\section{BB1 cancellation of amplitude error for a donor nuclear spin}

\subsection{Model and dimensionless groups}

A $^{31}$P nuclear spin in silicon is treated as a resonantly driven two-level system in the rotating-wave approximation. The model antenna has a flat response and delivers square pulses, so the fractional Rabi-amplitude error $e$ is the same for every pulse and phase and constant during the sequence. With nominal angular Rabi frequency $\Omega$, a pulse of nominal angle $\theta$ lasts $\theta/\Omega$ and performs $R(\theta(1+e),\phi)$, where
\begin{equation}
R(\theta,\phi)=e^{-i\theta\sigma_\phi/2},\qquad
\sigma_\phi=\sigma_x\cos\phi+\sigma_y\sin\phi .
\end{equation}
Isotropic depolarisation shrinks the Bloch vector at rate $\Gamma$. The dimensional quantities $\Omega$ and $\Gamma$ are both rates, so the infidelity depends on three pure numbers: $e$, $\theta$ and $\kappa=\Gamma/\Omega$.

The sequence, for $0<\theta\le4\pi$, is $\theta$ at phase 0, then $\pi$ at $p$, $2\pi$ at $3p$ and $\pi$ at $p$. Operators act from right to left. Infidelity means one minus the entanglement fidelity; the average gate infidelity of a qubit is $2/3$ of it.

\subsection{Closed form without depolarisation}

Put $a=\pi e$, $c=\cos p$ and $s=\sin p$. Each $\pi$ pulse is $-i\sigma_p e^{-ia\sigma_p/2}$ and the $2\pi$ pulse is $-e^{-ia\sigma_{3p}}$. Since $\sigma_p\sigma_{3p}\sigma_p=\sigma_{-p}$, the three correcting pulses combine to
\begin{equation}
W=e^{-ia\sigma_p/2}e^{-ia\sigma_{-p}}e^{-ia\sigma_p/2}
=w_0-i(w_x\sigma_x+w_y\sigma_y),
\end{equation}
and multiplying out gives
\begin{align}
w_0&=1-2c^2\sin^2a,\\
w_x&=2c\sin a\,[1-c^2(1-\cos a)],\\
w_y&=-2c^2s\sin a\,(1-\cos a).
\end{align}
The first pulse contributes the excess rotation $e^{-i\theta e\sigma_x/2}$. To first order in $e$ the total $x$ coefficient is $2\pi ce+\theta e/2$. It vanishes for
\begin{equation}
\cos p=-\frac{\theta}{4\pi}.
\label{eq:bb1phase}
\end{equation}
With $\ell=2ca=-\theta e/2$, the full error operator is $We^{i\ell\sigma_x}$. Its Pauli components have magnitudes $|X|$, $|w_y\cos\ell|$ and $|w_y\sin\ell|$, where $X=w_x\cos\ell-w_0\sin\ell$. The infidelities of the sequence and of the bare pulse are therefore
\begin{equation}
D_B=X^2+w_y^2,\qquad D_0=\sin^2(\theta e/2).
\label{eq:bb1exact}
\end{equation}

\subsection{Small and large amplitude error}

Expansion in $a$ gives
\begin{align}
X&=-\frac{cs^2}{3}a^3+\frac{cs^2(1-24c^2)}{60}a^5+O(a^7),\\
w_y&=-c^2s\,a^3+\frac{c^2s}{4}a^5+O(a^7).
\end{align}
The third Pauli component starts at $a^4$. First- and second-order errors are thus absent from the operator, and squaring yields
\begin{equation}
D_B=\frac{\pi^6e^6}{9}c^2(1-c^2)
\left[1+8c^2-\frac{\pi^2e^2}{10}(1+20c^2+24c^4)+O(e^4)\right].
\label{eq:bb1small}
\end{equation}
The leading law is $D_B\simeq Ke^6$, with
\begin{equation}
K(\theta)=\frac{\pi^4\theta^2}{144}
\left(1-\frac{\theta^2}{16\pi^2}\right)
\left(1+\frac{\theta^2}{2\pi^2}\right),
\end{equation}
whereas $D_0=\theta^2e^2/4-\theta^4e^4/48+O(e^6)$.

Two scales mark the end of the small-$e$ regime. For $\theta=\pi$ the two terms in Eq.~(\ref{eq:bb1small}) have equal magnitude at $|e|=$ 0.805. The extrapolated laws $Ke^6$ and $\theta^2e^2/4$ intersect at $|e|=(\theta^2/K)^{1/4}/\sqrt2=$ 0.716.

The full curves do not cross at that intersection. Take $0<\theta\le\pi$ and $0<|e|<1$. As $D_B$ and $D_0$ are even in $e$, let $a>0$, and write $q=|c|\le1/4$. The scalar part $g=w_0\cos\ell+w_x\sin\ell$ of the error operator satisfies
\begin{equation}
g-\cos(2qa)=2q\sin a\,
\{[1-q^2(1-\cos a)]\sin(2qa)-q\sin a\cos(2qa)\}.
\end{equation}
Here $0<2qa<\pi/2$, so $\tan(2qa)>2qa$, and the square bracket is at least $7/8$. The braces therefore exceed $q\cos(2qa)(7a/4-\sin a)>0$. Hence $g>\cos(2qa)>0$ and $D_B=1-g^2<D_0$. At $|e|=1$ one has $\sin a=0$, so $W=1$ and the two infidelities coincide.

\subsection{Small and large rotation angle}

For $\theta\to0$ at fixed $e\neq0$, $w_y$ is of order $\theta^2$ and $X\to2c(\sin a-a)$, which gives
\begin{equation}
\frac{D_B}{D_0}\to\left(1-\frac{\sin\pi e}{\pi e}\right)^2 .
\label{eq:bb1ratio}
\end{equation}
The ratio starts as $\pi^4e^4/36$, exceeds one for $1<e<2$, and tends to one for $e\to\infty$. In that last limit the correcting pulses bring no gain.

At small $e$ the angular dependence is
\begin{equation}
K=\frac{\pi^4\theta^2}{144}\left[1+\frac{7\theta^2}{16\pi^2}+O(\theta^4)\right],
\qquad
K\simeq\frac{\pi^5}{2}(4\pi-\theta)\quad(\theta\to4\pi).
\end{equation}
At $\theta=4\pi$ the phase is $p=\pi$, and the correcting pulses undo the first pulse for every $e$. The rising and falling regimes meet at the maximum of $K$. Setting $dK/d(c^2)=0$ gives $1+14c^2-24c^4=0$, hence
\begin{equation}
\theta_{\max}=4\pi\sqrt{\frac{7+\sqrt{73}}{24}},
\end{equation}
which is 3.22 in units of $\pi$.

\subsection{Weak and strong depolarisation}

Isotropic shrinkage commutes with rotations. After a time $t$ it multiplies the Bloch vector by $\lambda=e^{-\Gamma t}$, which corresponds to Pauli weights $(1+3\lambda)/4$ for the identity and $(1-\lambda)/4$ for each of the three others. Combined with a coherent infidelity $D$, the total is
\begin{equation}
J=1-\frac{1+3\lambda}{4}(1-D)-\frac{1-\lambda}{4}D
=\frac34-\lambda\left(\frac34-D\right).
\end{equation}
The bare pulse has $\Gamma t=\kappa\theta$ and the sequence has $\Gamma t=\kappa(\theta+4\pi)$. For weak depolarisation,
\begin{equation}
J_B=D_B+\left(\frac34-D_B\right)\kappa(\theta+4\pi)+O(\kappa^2),
\end{equation}
and for $\kappa\to\infty$ both infidelities approach $3/4$ exponentially. The change of regime for the sequence lies at $\kappa(\theta+4\pi)=1$.

For $D_B<D_0<3/4$, the sequence has the lower total infidelity precisely when $\kappa<\kappa_c$, where
\begin{equation}
\kappa_c=\frac{1}{4\pi}\ln\frac{3/4-D_B}{3/4-D_0}
\simeq\frac{\theta^2e^2}{12\pi}\quad(e\to0).
\label{eq:bb1kappa}
\end{equation}
At fixed small $\kappa$ this becomes a lower crossover in amplitude error. A second crossover separates depolarisation-limited from amplitude-limited operation of the sequence. In leading order they are
\begin{equation}
e_1=\frac{\sqrt{12\pi\kappa}}{\theta},\qquad
e_2=\left[\frac{3}{4}\,\frac{\kappa(\theta+4\pi)}{K}\right]^{1/6}.
\label{eq:bb1window}
\end{equation}
They scale as $\kappa^{1/2}$ and $\kappa^{1/6}$.

\subsection{Numbers for the driven nuclear spin}

Take $\theta=\pi$, an assumed Rabi frequency $\Omega/2\pi$ of 10 kHz and an assumed depolarisation time $1/\Gamma$ of 1 s. The results below belong to this model. Equation~(\ref{eq:bb1phase}) gives $p=$ 104.5 degrees and $3p=$ 313.4 degrees. The bare pulse lasts 50 $\mu$s and the full sequence 250 $\mu$s. The coherent infidelities are as follows.

\begin{center}
\begin{tabular}{cccc}
\hline
$e$ & $D_0$ & $Ke^6$ & $D_B$ \\
\hline
0.01 & 2.47 × 10⁻⁴ & 9.39 × 10⁻¹² & 9.39 × 10⁻¹² \\
0.05 & 0.00616 & 1.47 × 10⁻⁷ & 1.46 × 10⁻⁷ \\
0.2 & 0.0955 & 6.01 × 10⁻⁴ & 5.65 × 10⁻⁴ \\
\hline
\end{tabular}
\end{center}

The assumed rates give $\kappa=$ 1.59 × 10⁻⁵. Equation~(\ref{eq:bb1window}) then places the crossovers at $e_1=$ 0.00780 and $e_2=$ 0.165. An error of 0.05 lies between them: depolarisation limits the sequence, which still outperforms the bare pulse. The total infidelities are $J_0=$ 0.00619 and $J_B=$ 1.88 × 10⁻⁴. At this error and Rabi frequency, Eq.~(\ref{eq:bb1kappa}) puts the break-even depolarisation time at 24.3 ms; for shorter times the bare pulse has the lower infidelity.

The plot below shows the total infidelities $J_0$ and $J_B$ against $e$ for $\theta=\pi$, $\Omega/2\pi=$ 10 kHz and $1/\Gamma=$ 1 s, with the crossovers $e_1$ and $e_2$ marked. The curves cross at $e_1$, below which the bare pulse has the lower infidelity. Between the marks $J_B$ stays close to its depolarisation floor while $J_0$ grows, and beyond $e_2$ the amplitude error makes $J_B$ rise steeply.

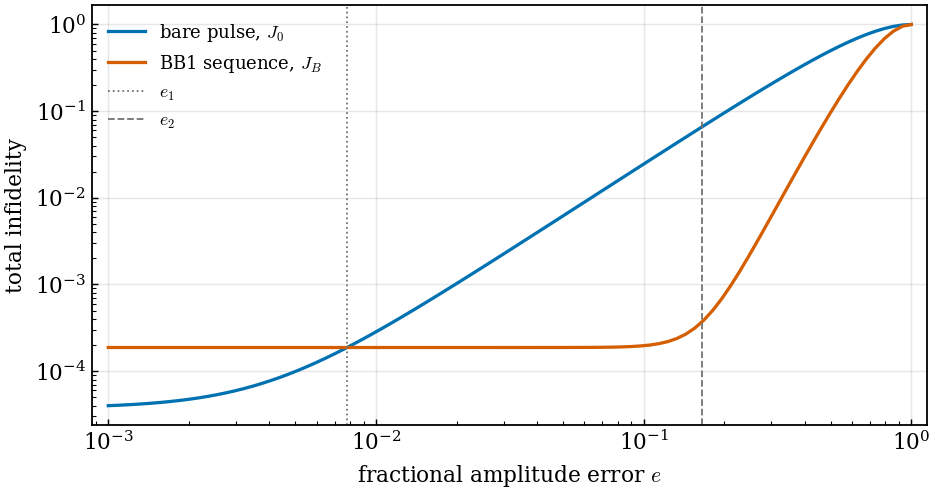

